# Longitudinal and transverse kernels as viscoelastic moduli

## Conventions

- Electrons of isotropic mass $m$ and mean density $n$ move in $d=2$ or $3$ dimensions on a fixed, uniform, neutralising background, at zero temperature. The ground state is homogeneous, isotropic, and invariant under inversion and time reversal.
- There are $g$ equally occupied internal states (spin, valley). The pair potential $v(r)$ is instantaneous and independent of them; its Fourier transform is $v(q)$. The symbols $k_F$, $v_F$, $E_F$ refer to the ideal gas of the same density.
- Perturbations are linear and vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. Response functions are retarded.
- The index $a=L,T$ labels components parallel and perpendicular to $\mathbf q$. The symbol $\delta_{aL}$ is 1 for $a=L$ and 0 for $a=T$.
- Potentials enter through $(\mathbf p+\mathbf A)^2/2m+V$. Thus $\mathbf A$ is a momentum, $V$ an energy, and the linear force on an electron is $\mathbf F=\partial_t\mathbf A-\nabla V$.
- $\mathbf j$ is the particle current density. By isotropy $j_a=\chi_aA_a$ at $V=0$, where $\chi_a$ includes the diamagnetic term $n/m$. At $\mathbf A=0$ the density responds as $\delta n=\chi_{nn}V$.
- The Kohn–Sham system is the ideal gas, with responses $\chi^0_a$ and $\chi^0_{nn}$. It carries the same current as the interacting gas when driven by $\mathbf A+\mathbf A_H+\mathbf A_{xc}$, the sum of the applied, Hartree and exchange-correlation (xc) potentials.

The kernels $f_L$ and $f_T$ are defined by

$$A_{xc,a}=\frac{q^2}{\omega^2}\,f_a(q,\omega)\,j_a .\tag{1}$$

The scalar kernel $f_{xc}$ is defined by $1/\chi_{nn}=1/\chi^0_{nn}-v(q)-f_{xc}$.

## Problem 1. Continuity and the scalar kernel

(a) Relate $\chi_{nn}$ to $\chi_L$. (b) Express $\chi_a$ through $\chi^0_a$ and $f_a$. (c) Show that $f_L=f_{xc}$.

**Solution.** (a) A scalar potential exerts the force $-i\mathbf qV$, a vector potential the force $-i\omega\mathbf A$. By gauge invariance, $V$ is therefore equivalent to the longitudinal potential $A_L=qV/\omega$. The continuity equation $\partial_t\delta n+\nabla\cdot\mathbf j=0$ gives $\delta n=qj_L/\omega$. Inserting $j_L=\chi_LA_L$,

$$\chi_{nn}=\frac{q^2}{\omega^2}\,\chi_L .\tag{2}$$

The same steps hold for the ideal gas, so $\chi^0_{nn}=(q^2/\omega^2)\chi^0_L$.

(b) The Hartree potential is $V_H=v(q)\,\delta n$. Its equivalent vector potential is longitudinal, with $A_H=(q^2/\omega^2)\,v(q)\,j_L$. Equality of the two currents requires

$$\frac{j_a}{\chi^0_a}=A_a+\frac{q^2}{\omega^2}\left[v(q)\,\delta_{aL}+f_a\right]j_a .$$

Put $A_a=j_a/\chi_a$ and divide by $j_a$:

$$\frac1{\chi_a}=\frac1{\chi^0_a}-\frac{q^2}{\omega^2}\left[v(q)\,\delta_{aL}+f_a\right].\tag{3}$$

(c) Multiply the longitudinal case of (3) by $\omega^2/q^2$ and use (2). This gives $1/\chi_{nn}=1/\chi^0_{nn}-v(q)-f_L$, the defining equation of the scalar kernel. Hence

$$f_L(q,\omega)=f_{xc}(q,\omega)$$

at any nonzero $q$ and $\omega$. A transverse current has $\delta n=0$, so $f_T$ does not enter the density response.

## Problem 2. The kernel as a restoring force

Define the displacement field $\mathbf u$ by $\mathbf j=n\,\partial_t\mathbf u$. (a) Write the xc force density in terms of $\mathbf u$. (b) Show that it vanishes for a uniform displacement.

**Solution.** (a) The force on one electron is $\mathbf F_{xc}=-i\omega\mathbf A_{xc}$, and $\mathbf j=-i\omega n\mathbf u$. In (1) the two factors $-i\omega$ cancel $1/\omega^2$ and leave a minus sign:

$$nF_{xc,a}=-n^2f_a\,q^2u_a .\tag{4}$$

A positive real $f_a$ thus gives a restoring force. The product $n^2f_a$ is an energy per $d$-dimensional volume, which is the dimension of an elastic modulus.

(b) Let $\mathbf F'$ be a uniform force that includes the applied and Hartree parts. The forces between electrons cancel in pairs in the total momentum balance. With a single isotropic mass the momentum density is $m\mathbf j$, so

$$m\,\partial_t\mathbf j=n\mathbf F' .$$

The Kohn–Sham gas carries the same current and obeys $m\,\partial_t\mathbf j=n(\mathbf F'+\mathbf F_{xc})$. Subtraction gives $\mathbf F_{xc}=0$. A rigid oscillation of the gas meets no xc force at any frequency.

## Problem 3. From the force to the moduli

Premise: for $q\to0$ at fixed $\omega\ne0$, the xc force density has a local expansion in gradients of $\mathbf u$ through second order, with coefficients that depend on $\omega$. Write the force as the divergence of a stress and find the limits $f_a(\omega)=\lim_{q\to0}f_a(q,\omega)$.

**Solution.** The term without gradients vanishes by Problem 2. Terms with one gradient are excluded by inversion symmetry. At second order, isotropy leaves the two vectors $\nabla(\nabla\cdot\mathbf u)$ and $\nabla^2\mathbf u$, so there are two independent coefficients.

Introduce the strain $u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, with summation over repeated indices. Its trace $u_{ll}=\nabla\cdot\mathbf u=-\delta n/n$ measures the change of volume, and its traceless part the change of shape. Give each part its own complex modulus:

$$\sigma_{ij}=\tilde K_{xc}\,u_{ll}\,\delta_{ij}+2\tilde\mu_{xc}\left(u_{ij}-\frac1d\,u_{ll}\,\delta_{ij}\right).$$

Since $2\partial_ju_{ij}=\nabla^2u_i+\partial_i\nabla\cdot\mathbf u$, the force density $nF_{xc,i}=\partial_j\sigma_{ij}$ is

$$n\mathbf F_{xc}=\left[\tilde K_{xc}+\left(1-\frac2d\right)\tilde\mu_{xc}\right]\nabla(\nabla\cdot\mathbf u)+\tilde\mu_{xc}\nabla^2\mathbf u .$$

Any pair of coefficients can be written in this way, so the stress form adds no assumption.

For a longitudinal wave both vectors equal $-q^2\mathbf u$. For a transverse wave the first vanishes and the second equals $-q^2\mathbf u$. Comparison with (4) gives

$$n^2f_L=\tilde K_{xc}+2\left(1-\frac1d\right)\tilde\mu_{xc},\qquad n^2f_T=\tilde\mu_{xc}.$$

At real $\omega$, define four real functions by

$$\tilde K_{xc}=K_{xc}-i\omega\zeta,\qquad \tilde\mu_{xc}=\mu_{xc}-i\omega\eta .$$

The factor $-i\omega$ turns a strain into a strain rate. Hence $K_{xc}$ and $\mu_{xc}$ are the bulk and shear moduli, and $\zeta$ and $\eta$ the bulk and shear viscosities. The kernels become

$$\boxed{\begin{aligned}n^2f_L(\omega)&=K_{xc}(\omega)+2\left(1-\frac1d\right)\mu_{xc}(\omega)-i\omega\left[\zeta(\omega)+2\left(1-\frac1d\right)\eta(\omega)\right],\\ n^2f_T(\omega)&=\mu_{xc}(\omega)-i\omega\,\eta(\omega).\end{aligned}}\tag{5}$$

The factor $2(1-1/d)$ is $4/3$ for $d=3$ and 1 for $d=2$. Shear enters $f_L$ because a longitudinal wave strains the gas along one axis, which changes shape as well as volume. The bulk part is isolated by the combination $\tilde K_{xc}=n^2[f_L-2(1-1/d)f_T]$.

## Problem 4. Dissipation and frequency dependence

(a) Find the mean power density spent against the xc force, and fix its sign. (b) Take the complex moduli to be analytic in the upper half of the $\omega$ plane, continuous on the real axis, and constant at infinity. Relate $\mu_{xc}$ to $\eta$. (c) Work out the case of one relaxation time.

**Solution.** (a) The average over a period is

$$P=-\tfrac12\,\mathrm{Re}\left[nF_{xc,a}\,(-i\omega u_a)^*\right]=-\tfrac12\,\omega q^2|u_a|^2\,n^2\,\mathrm{Im}f_a .$$

By (5), $P=\tfrac12\omega^2q^2|u_a|^2\eta_a$, where $\eta_T=\eta$ and $\eta_L=\zeta+2(1-1/d)\eta$.

The applied field delivers the power density $-\tfrac12\omega|A_a|^2\,\mathrm{Im}\chi_a$. A ground state cannot give up energy, so $\mathrm{Im}\chi_a\le0$ and $\mathrm{Im}(1/\chi_a)\ge0$ for $\omega>0$.

In the ideal gas a perturbation of wave number $q$ creates particle–hole pairs of frequency at most $qv_F+\hbar q^2/2m$. For $q\to0$ at fixed $\omega$, the response $\chi^0_a$ is therefore real. Equation (3) then gives $\mathrm{Im}f_a\le0$, that is

$$\eta\ge0,\qquad \zeta+2\left(1-\frac1d\right)\eta\ge0 .$$

The ideal gas absorbs nothing in this limit, so the viscosities in (5) are those of the whole gas and need no subscript.

(b) A real strain produces a real stress, so $\tilde\mu_{xc}(-\omega)=\tilde\mu_{xc}(\omega)^*$. Both $\mu_{xc}$ and $\eta$ are then even in $\omega$. Apply the Kramers–Kronig relation to $\tilde\mu_{xc}(\omega)-\mu_{xc}(\infty)$, whose imaginary part is $-\omega\eta$:

$$\mu_{xc}(\omega)=\mu_{xc}(\infty)-\frac2\pi\,\mathcal P\!\int_0^\infty\frac{\omega'^2\,\eta(\omega')}{\omega'^2-\omega^2}\,d\omega' .\tag{6}$$

Here $\mathcal P$ denotes the principal value. The same relation links $K_{xc}$ to $\zeta$. For $\omega\to0$,

$$\mu_{xc}(\infty)-\mu_{xc}(0)=\frac2\pi\int_0^\infty\eta(\omega)\,d\omega\ \ge0 .$$

A nonzero viscosity thus forces the modulus to depend on frequency. Conversely, a finite change of the modulus forces a nonzero viscosity to depend on frequency, since the integral must converge.

(c) Let a part $\Delta\ge0$ of the shear modulus relax with time constant $\tau$:

$$\tilde\mu_{xc}(\omega)=\mu_{xc}(\infty)-\frac{\Delta}{1-i\omega\tau}.$$

The pole lies at $\omega=-i/\tau$, so the premises of (b) hold. Separating real and imaginary parts,

$$\mu_{xc}(\omega)=\mu_{xc}(\infty)-\frac{\Delta}{1+\omega^2\tau^2},\qquad \eta(\omega)=\frac{\Delta\,\tau}{1+\omega^2\tau^2}.\tag{7}$$

The integral of $\eta$ over positive frequencies is $\pi\Delta/2$, in agreement with (6).

## Problem 5. High frequency and sudden deformation

Show that $f_a(q,\infty)$ is fixed by the energy needed to displace the electrons of the ground state without letting the state relax.

**Solution.** Take the real pattern $\mathbf u=u_0\,\mathbf e_a\cos qx$, with $\mathbf e_L$ along $x$ and $\mathbf e_T$ along $y$. Its mean square over the volume $\mathcal V$ is $\overline{u^2}=u_0^2/2$. Define

$$G=\tfrac12\sum_i\left[\mathbf u(\mathbf r_i)\cdot\mathbf p_i+\mathbf p_i\cdot\mathbf u(\mathbf r_i)\right].$$

A vector potential proportional to $\mathbf u$ couples to $G/m$. Let $|k\rangle$ be the excited states, $\hbar\omega_k$ their excitation energies, and $G_{k0}=\langle k|G|0\rangle$. The Kubo formula reads

$$\chi_a=\frac nm+\frac{1}{m^2\,\mathcal V\,\overline{u^2}}\sum_k\frac{2\omega_k|G_{k0}|^2}{\hbar\,(\omega^2-\omega_k^2)} .\tag{8}$$

The same operator generates displacements: $e^{-iG/\hbar}$ moves each electron by $\mathbf u$, to first order. In the displaced ground state, $|k\rangle$ has the amplitude $-iG_{k0}/\hbar$. To second order the energy therefore rises by

$$\Delta E=\sum_k\frac{\omega_k|G_{k0}|^2}{\hbar}\equiv\tfrac12\,C_a\,q^2\,\overline{u^2}\,\mathcal V .$$

This defines the stiffness $C_a$, which is taken to be finite. The same sum is the coefficient of $1/\omega^2$ in (8). For $\omega\to\infty$,

$$\chi_a\simeq\frac nm+\frac{C_aq^2}{m^2\omega^2},\qquad \frac1{\chi_a}\simeq\frac mn-\frac{C_aq^2}{n^2\omega^2}.\tag{9}$$

The ideal gas obeys (9) with its own stiffness $C^0_a$. Insert both expansions in (3). The terms $m/n$ cancel, leaving

$$n^2f_a(q,\infty)=C_a-C^0_a-n^2v(q)\,\delta_{aL}.\tag{10}$$

## Problem 6. Instantaneous moduli in two dimensions

Take $d=2$ and $v(r)=e_*^2/r$, so that $v(q)=2\pi e_*^2/q$. Write the ground-state pair density as $n^2[1+h(r)]$. Let $t$ be the kinetic energy per electron and

$$w=\frac n2\int d^2r\;h(r)\,v(r)$$

the potential energy per electron. Premises: this integral converges absolutely, and the limits $q\to0$ and $\omega\to\infty$ of the kernels commute. Find (a) $K_{xc}(\infty)$ and $\mu_{xc}(\infty)$, (b) the moduli of the ideal gas.

**Solution.** (a) The term 1 in the pair density, together with the background, gives the electrostatic energy of $\delta n=-n\nabla\cdot\mathbf u$. Per unit area this is $\tfrac12n^2v(q)\,q^2\,\overline{u^2}\,\delta_{aL}$. It contributes $n^2v(q)\,\delta_{aL}$ to $C_a$ and cancels the last term of (10).

For the remaining energy at small $q$, the displacement acts locally as a linear map of separations:

$$\mathbf r\to D\,\mathbf r,\qquad D=\begin{pmatrix}1+s&0\\ \gamma&1\end{pmatrix},\qquad s=\partial_xu_x,\quad\gamma=\partial_xu_y .$$

A longitudinal wave has $\gamma=0$, and a transverse wave has $s=0$.

*Kinetic energy.* Momenta transform with the inverse transpose of $D$. The ground state is isotropic, so to second order

$$\frac{t'}{t}=\tfrac12\,\mathrm{tr}\left[D^{-1}(D^{-1})^{\mathsf T}\right]=\tfrac12\left[1+\frac{1+\gamma^2}{(1+s)^2}\right]\simeq1-s+\tfrac32s^2+\tfrac12\gamma^2 .$$

*Potential energy.* Each pair keeps its weight $h(r)$. A separation at angle $\theta$ to the $x$ axis has its squared length multiplied by $1+X$, where

$$X=(2s+s^2+\gamma^2)\cos^2\theta+2\gamma\sin\theta\cos\theta .$$

Expand $(1+X)^{-1/2}\simeq1-\tfrac12X+\tfrac38X^2$. The angular averages of $\cos^2\theta$, $\cos^4\theta$ and $\sin^2\theta\cos^2\theta$ are $\tfrac12$, $\tfrac38$ and $\tfrac18$, and terms odd in $\sin\theta$ average to zero. Hence

$$\frac{w'}{w}\simeq1-\tfrac12s+\left(\tfrac9{16}-\tfrac14\right)s^2+\left(\tfrac3{16}-\tfrac14\right)\gamma^2=1-\tfrac12s+\tfrac5{16}s^2-\tfrac1{16}\gamma^2 .$$

*Spatial average.* The strains are derivatives of a periodic displacement, so the linear terms average to zero over the original positions. The mean square of the nonzero strain is $q^2\,\overline{u^2}$. Comparison with the definition of $C_a$ gives

$$C_L=n^2v(q)+n\left(3t+\tfrac58w\right),\qquad C_T=n\left(t-\tfrac18w\right).$$

The ideal gas has $w=0$ and $t=t_0=E_F/2$. With $t_c=t-t_0$, equation (10) becomes

$$n^2f_L(\infty)=n\left(3t_c+\tfrac58w\right),\qquad n^2f_T(\infty)=n\left(t_c-\tfrac18w\right).$$

For $d=2$, equation (5) identifies the second expression as the shear modulus and the difference of the two as the bulk modulus:

$$K_{xc}(\infty)=n\left(2t_c+\tfrac34w\right),\qquad \mu_{xc}(\infty)=n\left(t_c-\tfrac18w\right).\tag{11}$$

(b) In the ideal gas the frequencies $\omega_k$ in (8) are at most $qv_F+\hbar q^2/2m$. The expansion (9) therefore holds for $q\ll k_F$ and $\omega\gg qv_F$. Writing $C^0_L=K_0+\mu_0$ and $C^0_T=\mu_0$,

$$K_0=2nt_0,\qquad \mu_0=nt_0 .\tag{12}$$

The shear modulus $\mu_0$ is the kinetic energy cost of distorting the Fermi disc at fixed area.

## Problem 7. First order in the interaction

Evaluate (11) to first order in $e_*^2$. Compare $f_L(\infty)$ with the static kernel $f_{\rm st}=\lim_{q\to0}f_{xc}(q,0)$.

**Solution.** The Fermi sea minimises the kinetic energy, so $t_c$ has no first-order term. The potential energy is that of the Fermi sea, the exchange energy $w_x$. In terms of the static structure factor $S(q)$,

$$w_x=\frac12\int\frac{d^2q}{(2\pi)^2}\,v(q)\,[S(q)-1]=\frac{e_*^2}{2}\int_0^\infty[S(q)-1]\,dq .$$

For the Fermi sea, $1-S(q)$ is the fractional overlap of two discs of radius $k_F=\sqrt{4\pi n/g}$ whose centres are $q$ apart. With $y=q/2k_F$,

$$1-S=\frac2\pi\left[\arccos y-y\sqrt{1-y^2}\right]$$

for $y\le1$, and the overlap is zero beyond. The two terms in the bracket integrate to 1 and $\tfrac13$, so

$$w_x=-\frac{4}{3\pi}\,e_*^2k_F .\tag{13}$$

Equation (11) then gives

$$K_{xc}(\infty)=\tfrac34\,nw_x<0,\qquad \mu_{xc}(\infty)=-\tfrac18\,nw_x>0 .\tag{14}$$

Exchange softens the gas against compression and stiffens it against shear.

The compressibility sum rule states that $f_{\rm st}$ is the second derivative of the xc energy density with respect to $n$. At first order this energy density is $nw_x\propto n^{3/2}$, so

$$n^2f_{\rm st}=n^2\,\frac{d^2(nw_x)}{dn^2}=\tfrac34\,nw_x=K_{xc}(\infty).$$

The static kernel contains the bulk modulus and lacks the shear modulus. At this order $f_L(\infty)/f_{\rm st}=5/6$.

## Problem 8. Equation of motion and plasmon

Take $d=2$, $q\ll k_F$ and $|\omega|\gg qv_F$, and use the limits (5) for the kernels in this range. (a) Find the equation of motion of $\mathbf u$. (b) Find the frequency and damping of the plasmon to first order in the moduli.

**Solution.** (a) Insert (5) and the ideal-gas form of (9) in (3):

$$\frac1{\chi_a}=\frac mn-\frac{q^2}{n^2\omega^2}\left[n^2v(q)\,\delta_{aL}+M_a(\omega)\right],\tag{15}$$

$$M_L=K_0+\mu_0+\tilde K_{xc}+\tilde\mu_{xc},\qquad M_T=\mu_0+\tilde\mu_{xc}.$$

The applied force is $F_a=-i\omega j_a/\chi_a=-n\omega^2u_a/\chi_a$. Multiplying (15) by $-n^2\omega^2u_a$ and rearranging gives

$$-mn\,\omega^2u_a=nF_a-q^2\left[n^2v(q)\,\delta_{aL}+M_a\right]u_a .$$

This is Newton's law for a charged viscoelastic sheet of mass density $mn$. Its moduli are the sums of the ideal and xc parts.

(b) A free longitudinal oscillation has $F_L=0$, so

$$\omega^2=\omega_p^2+\frac{q^2M_L(\omega)}{mn},\qquad \omega_p^2=\frac{2\pi ne_*^2\,q}{m}.\tag{16}$$

Put $\omega=\omega_p+\delta\omega-i\Gamma$, so that the amplitude decays as $e^{-\Gamma t}$. To first order in $q^2M_L/(mn\omega_p^2)$, the modulus is evaluated at $\omega_p$:

$$\delta\omega=\frac{q^2\,(K_0+\mu_0+K_{xc}+\mu_{xc})}{2mn\,\omega_p},\qquad \Gamma=\frac{q^2\,(\zeta+\eta)}{2mn}.\tag{17}$$

The moduli shift the plasmon and the viscosities damp it.

## Problem 9. A silicon inversion layer

Model the layer as a sheet of zero thickness, without disorder, on the plane between two dielectric half-spaces, silicon and oxide. The density is $n=$ 5 × 10¹² cm$^{-2}$. The model is specified as follows.

- Silicon has the dielectric constant $\kappa_{\rm Si}=$ 11.7 (compiled static value at room temperature, Ioffe Institute). The oxide has the assumed value $\kappa_{\rm ox}=$ 4. Both are taken to be independent of frequency and temperature.
- The assumed in-plane mass is $m=$ 0.2 $m_e$. The assumed degeneracy is $g=$ 4, for two spin states in each of two equivalent valleys.
- The instantaneous moduli are the first-order values (14). The bulk viscosity is assumed to vanish.
- The shear modulus relaxes as in (7), with $\Delta=b\,\mu_{xc}(\infty)$, an assumed fraction $b=$ 0.5 and an assumed time $\tau=$ 20 fs.

Find (a) the energy scales and instantaneous moduli, (b) both kernels as functions of frequency, (c) the plasmon at $q=$ 0.02 nm$^{-1}$, (d) the transverse response at the same $q$ and at $\omega=\omega_p$. All results are those of this model.

**Solution.** (a) By the method of images, charges on the interface interact through the mean dielectric constant $\bar\kappa=(\kappa_{\rm Si}+\kappa_{\rm ox})/2=$ 7.85. In SI units, $e_*^2=e^2/(4\pi\varepsilon_0\bar\kappa)=$ 183 meV nm.

The Fermi wave number is $k_F=$ 0.396 nm$^{-1}$ and the Fermi energy is $E_F=\hbar^2k_F^2/2m=$ 29.9 meV. Equation (13) gives $w_x=$ −30.9 meV. The moduli follow from (12) and (14).

| Modulus | Per electron (meV) | Value (N/m) |
|---|---|---|
| $K_0$ | 29.9 | 2.40 × 10⁻⁴ |
| $\mu_0$ | 15.0 | 1.20 × 10⁻⁴ |
| $K_{xc}(\infty)$ | −23.1 | −1.85 × 10⁻⁴ |
| $\mu_{xc}(\infty)$ | 3.86 | 3.09 × 10⁻⁵ |

Exchange cancels the fraction 0.773 of the ideal bulk modulus, and the total bulk modulus stays positive.

(b) With $\zeta=0$, the bulk version of (6) makes $K_{xc}$ independent of frequency. Equation (5) with $d=2$ becomes

$$f_T(\omega)=-\frac{w_x}{8n}\left(1-\frac{b}{1-i\omega\tau}\right),\qquad f_L(\omega)=\frac{3w_x}{4n}+f_T(\omega).$$

The two kernels share one imaginary part, $\mathrm{Im}f=-\omega\eta/n^2$. In the table the kernels are in meV nm$^2$, and $\omega_p$ is the frequency (16) at the given $q$, for which $\omega_p\tau=$ 0.637.

| $\omega$ | $\mathrm{Re}f_L$ | $\mathrm{Re}f_T$ | $\mathrm{Im}f$ | $\eta/n\hbar$ |
|---|---|---|---|---|
| $\to0$ | −424 | 38.6 | 0 | 0.0586 |
| $\omega_p$ | −413 | 49.7 | −17.5 | 0.0417 |
| $1/\tau$ | −405 | 57.9 | −19.3 | 0.0293 |
| $\to\infty$ | −386 | 77.1 | 0 | 0 |

Both real parts rise monotonically between the first and last rows. Hence $\mathrm{Re}f_L$ is negative and $\mathrm{Re}f_T$ positive at every frequency.

The static kernel of Problem 7 is $f_{\rm st}=$ −463 meV nm$^2$. The first row, in which $q\to0$ is taken before $\omega\to0$, exceeds it by $\mu_{xc}(0)/n^2$. The two limits of the scalar kernel therefore do not commute in this model, and their difference is $f_T(\omega\to0)$.

The plot below shows the real and imaginary parts of $f_T=f_L-f_{\rm st}$ against $\omega\tau$, for $n=$ 5 × 10¹² cm$^{-2}$ and $b=$ 0.5. The real part climbs from 38.6 to 77.1 meV nm$^2$, so $\mathrm{Re}f_L$ stays above $f_{\rm st}$ at every frequency. The imaginary part is most negative at $\omega\tau=1$, halfway up this step, and the plasmon at $\omega_p\tau=$ 0.637 lies a little below that frequency.

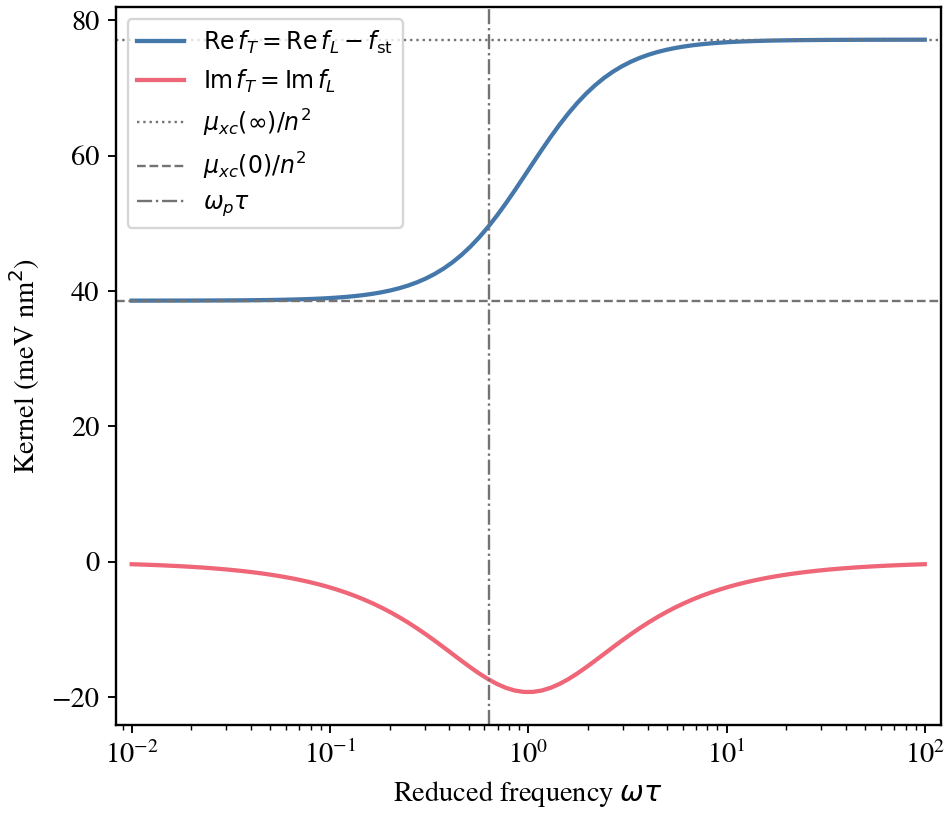

(c) Equation (16) gives $\hbar\omega_p=$ 21.0 meV. The expansion parameters of Problem 8 are $q/k_F=$ 0.0505, $qv_F/\omega_p=$ 0.144 and $q^2\,\mathrm{Re}M_L/(mn\omega_p^2)=$ 0.00841. The shift (17) splits into three parts.

| Source | Contribution to $\hbar\,\delta\omega$ (meV) |
|---|---|
| Ideal gas, $K_0+\mu_0$ | 0.1632 |
| xc bulk modulus, $K_{xc}$ | -0.0841 |
| xc shear modulus, $\mu_{xc}(\omega_p)$ | 0.0090 |
| Sum | 0.0881 |

The damping is $\hbar\Gamma=$ 0.00318 meV, which corresponds to an amplitude decay time $1/\Gamma=$ 207 ps. Both $\delta\omega$ and $\Gamma$ agree within one percent with the complex root of (16).

Replacing $f_L$ by $f_{\rm st}$ removes the shear contribution. It multiplies the downward xc shift by 1.12 and sets the damping to zero.

(d) The transverse case of (15) has no Hartree term:

$$\frac mn\,\chi_T=\left[1-\frac{q^2\,(\mu_0+\mu_{xc}-i\omega\eta)}{mn\,\omega^2}\right]^{-1}.$$

At $\omega=\omega_p$ the real part is 1.0061 and the imaginary part is −3.07 × 10⁻⁴. The xc part supplies the fraction 0.142 of the total shear modulus. The imaginary part is negative, as Problem 4 requires. With $\zeta=0$, the single viscosity $\eta(\omega_p)=-n^2\,\mathrm{Im}f_T(\omega_p)/\omega_p$ determines both this transverse absorption and the damping of the plasmon.